\section*{Damping of chip self-alignment: scales, limits and crossovers}

\subsection*{Model and conventions}

A rigid chip of mass $m$ rests on $N$ equal liquid solder joints. Each joint is a circular column of radius $a$ and height $h\ll a$, pinned to the edges of its two pads. Frictionless guides hold $h$ fixed and let the chip move along one lateral axis without rotation. The offset from alignment is $x$, and its rate is $V=\dot x$. The liquid has viscosity $\mu$, density $\rho$ and surface tension $\gamma$, all constant. Drag from the surrounding gas is left out.

The central premise is linear shear. At height $z$ above the substrate pad, the liquid is displaced by $xz/h$ and moves at $Vz/h$. Each horizontal section then remains a disc of radius $a$, so the volume is conserved.

\subsection*{Stiffness, drag and damping ratio}

The side surface of one sheared column has the area
\begin{equation}
A(x)=a\int_0^{2\pi}\sqrt{h^2+x^2\cos^2\varphi}\;d\varphi
=2\pi ah+\frac{\pi a x^2}{2h}-\frac{3\pi a x^4}{32h^3}+\dots
\end{equation}
The surface energy is $\gamma A$. Its quadratic term gives a stiffness $\pi\gamma a/h$ per joint. The shear stress $\mu V/h$ acts on the pad area $\pi a^2$ and gives the drag. For all joints together,
\begin{equation}
K=\frac{\pi N\gamma a}{h},\qquad C=\frac{\pi N\mu a^2}{h}.
\end{equation}
With the liquid's inertia left out, the chip obeys $m\ddot x+C\dot x+Kx=0$. Define $\omega_0=\sqrt{K/m}$ and $\zeta=C/(2\sqrt{Km})$. Then
\begin{equation}
\boxed{\;\zeta=\frac{\mu}{2}\sqrt{\frac{\pi N a^3}{\gamma m h}}
=\frac{\mu a\omega_0}{2\gamma}\;}
\end{equation}
The motion is oscillatory for $\zeta<1$ and critically damped at $\zeta=1$. For $\zeta>1$ it is a sum of two decaying exponentials.

\subsection*{Dimensional analysis}

The five dimensional quantities $\mu,\gamma,m,a,h$ contain three independent dimensions. Two independent groups follow, and $N$ is a third pure number:
\begin{equation}
\zeta=f\!\left(\frac{\mu a}{\sqrt{\gamma m}},\frac{a}{h},N\right)
=\frac{\sqrt{\pi}}{2}\,\frac{\mu a}{\sqrt{\gamma m}}\sqrt{\frac{Na}{h}} .
\end{equation}
Dimensional analysis supplies the groups, and the force balance supplies the function $f$.

A layout change can also keep the total wetted area $S=N\pi a^2$ fixed. The ratio is then $\zeta=(\mu/2)\sqrt{Sa/(\gamma mh)}$. Dividing the same area among smaller pads therefore lowers $\zeta$ as $\sqrt a$. Thinning the chip at fixed footprint and density lowers $m$ in proportion to thickness, so $\zeta$ rises as the inverse square root of thickness.

\subsection*{Weak and strong damping}

Inserting $x\propto e^{st}$ gives $s/\omega_0=-\zeta\pm\sqrt{\zeta^2-1}$. For small $\zeta$, the angular frequency and the amplitude decay rate are
\begin{equation}
\omega_d=\omega_0\left(1-\frac{\zeta^2}{2}+\dots\right),\qquad
\zeta\omega_0=\frac{\pi N\mu a^2}{2mh}.
\end{equation}
The decay rate does not contain $\gamma$.

For large $\zeta$, the slower of the two decay rates is
\begin{equation}
r=\omega_0\left(\zeta-\sqrt{\zeta^2-1}\right)
=\frac{\gamma}{\mu a}\left(1+\frac{1}{4\zeta^2}+\dots\right).
\end{equation}
Its leading term contains neither $m$, $N$ nor $h$. If $\mu$ is varied at fixed $\omega_0$, the slowest decay rate rises as $\zeta\omega_0$ up to $\zeta=1$ and falls beyond it. The crossover is thus also the point of fastest final decay.

\subsection*{When is the shear linear?}

Consider a plane liquid layer with no pressure gradient along it. Its velocity obeys $\rho\,\partial_t v=\mu\,\partial_z^2v$, with $v(0)=0$ and $v(h)=V$. Solving by iteration from the linear profile gives
\begin{equation}
v=\frac{Vz}{h}+\frac{\rho\dot V}{6\mu h}\left(z^3-h^2z\right)+\dots
\end{equation}
For $|\dot V|=\omega_0|V|$, the second term is largest at $z=h/\sqrt3$. Its size there is $\Lambda|V|/(9\sqrt3)$, where
\begin{equation}
\Lambda=\frac{\rho h^2\omega_0}{\mu}.
\end{equation}
The viscous limit at the frequency $\omega_0$ is $\Lambda\ll1$. Setting $\Lambda=1$ defines the crossover height
\begin{equation}
h_\Lambda=\left(\frac{\mu^2m}{\pi N a\gamma\rho^2}\right)^{1/3}.
\end{equation}
For $h\ll h_\Lambda$ the law $\zeta\propto h^{-1/2}$ follows. Toward $h_\Lambda$ the first correction to the linear profile grows in proportion to $\Lambda$.

The liquid also adds inertia. Let $M_s=\pi N\rho a^2h$ be the total solder mass. The kinetic energy of the linear profile is $\tfrac12(M_s/3)V^2$, so $m$ becomes $m+M_s/3$ and
\begin{equation}
\zeta_s=\frac{\zeta}{\sqrt{1+M_s/(3m)}}
=\zeta\left(1-\frac{M_s}{6m}+\dots\right).
\end{equation}
The definitions also give
\begin{equation}
2\zeta\Lambda=\frac{M_s}{m}.
\end{equation}
At $\zeta=1$ this becomes $\Lambda=M_s/(2m)$. A crossover to overdamping therefore lies inside the viscous limit when the solder is much lighter than the chip.

\subsection*{Small and large offsets}

Differentiating the surface energy gives the restoring force per joint in the two limits:
\begin{equation}
F=\begin{cases}
\dfrac{\pi\gamma a x}{h}\left(1-\dfrac{3x^2}{8h^2}+\dots\right), & 0<x\ll h,\\[3mm]
4\gamma a\left[1-\dfrac{h^2}{2x^2}\left(\ln\dfrac{4x}{h}-\dfrac12\right)+\dots\right], & x\gg h.
\end{cases}
\end{equation}
The second line uses the expansion of the complete elliptic integral in $A(x)$ and keeps the sheared-column shape as a premise. The leading laws meet at $x=4h/\pi$. The constant stiffness behind $\zeta$ belongs to offsets well below this value.

The restoring force bends gradually from the linear law toward the constant one and stays below both. At $x=4h/\pi$, where the two leading laws meet, it is only 0.68 of their common value. The plot shows the force per joint from the full area $A(x)$, in units of $4\gamma a$, against $x/h$ at fixed $\gamma$, $a$ and $h$.

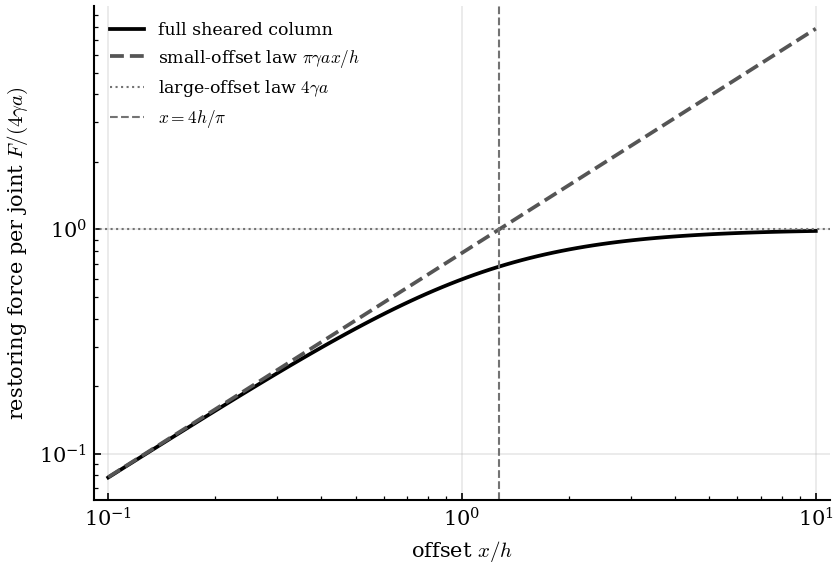

\subsection*{A model GaAs chip on Au--Sn joints}

Take a thinned GaAs chip of mass 2.4 × 10⁻⁶ kg on 16 joints with $a=$ 100 $\mu$m and $h=$ 2 $\mu$m. The liquid Au--Sn is represented by an assumed viscosity of 0.005 Pa\,s, an assumed surface tension of 0.6 N/m and an assumed density of 15 g/cm$^3$. The results belong to this model.

The stiffness is $K=$ 1510 N/m and $\omega_0=$ 2.51 × 10⁴ s$^{-1}$. The damping ratio is $\zeta=$ 0.0104, so the chip oscillates. Its period is 0.251 ms, and its amplitude falls by a factor $e$ in 3.82 ms. Successive peaks on the same side have the ratio 0.936.

The shear parameter is $\Lambda=$ 0.301, and $h_\Lambda=$ 4.46 $\mu$m exceeds the joint height. In the plane layer, the largest first correction to the velocity is 1.93\% of $V$. Solder inertia lowers $\zeta$ by 0.105\%. At an offset of 0.4 $\mu$m, the leading correction lowers the restoring force by 1.50\%. The two force laws meet at 2.55 $\mu$m.

Each row below changes one parameter until the boxed formula gives $\zeta=1$. The last column tests whether that point lies in the viscous limit.

\begin{center}
\begin{tabular}{llll}
\hline
Parameter & Scaling of $\zeta$ & Value at $\zeta=1$ & $\Lambda$ there\\
\hline
$\mu$ & $\mu$ & 0.479 Pa\,s & 0.00314\\
$\gamma$ & $\gamma^{-1/2}$ & 6.54 × 10⁻⁵ N/m & 0.00314\\
$h$ & $h^{-1/2}$ & 0.218 nm & 3.43 × 10⁻⁷\\
$a$ & $a^{3/2}$ & 2.09 mm & 1.38\\
$N$ & $N^{1/2}$ & 1.47 × 10⁵ & 28.8\\
$m$ & $m^{-1/2}$ & 2.62 × 10⁻¹⁰ kg & 28.8\\
\hline
\end{tabular}
\end{center}

The roots in $a$, $N$ and $m$ have $\Lambda>1$, so they lie outside the viscous limit $\Lambda\ll1$ on which the boxed formula rests. The root in $h$ is less than ten Bohr radii, which contradicts a continuum liquid. The roots in $\mu$ and $\gamma$ satisfy $\Lambda<1$ and keep the solder lighter than the chip. For this geometry, a higher viscosity or a lower surface tension thus reaches critical damping within the model.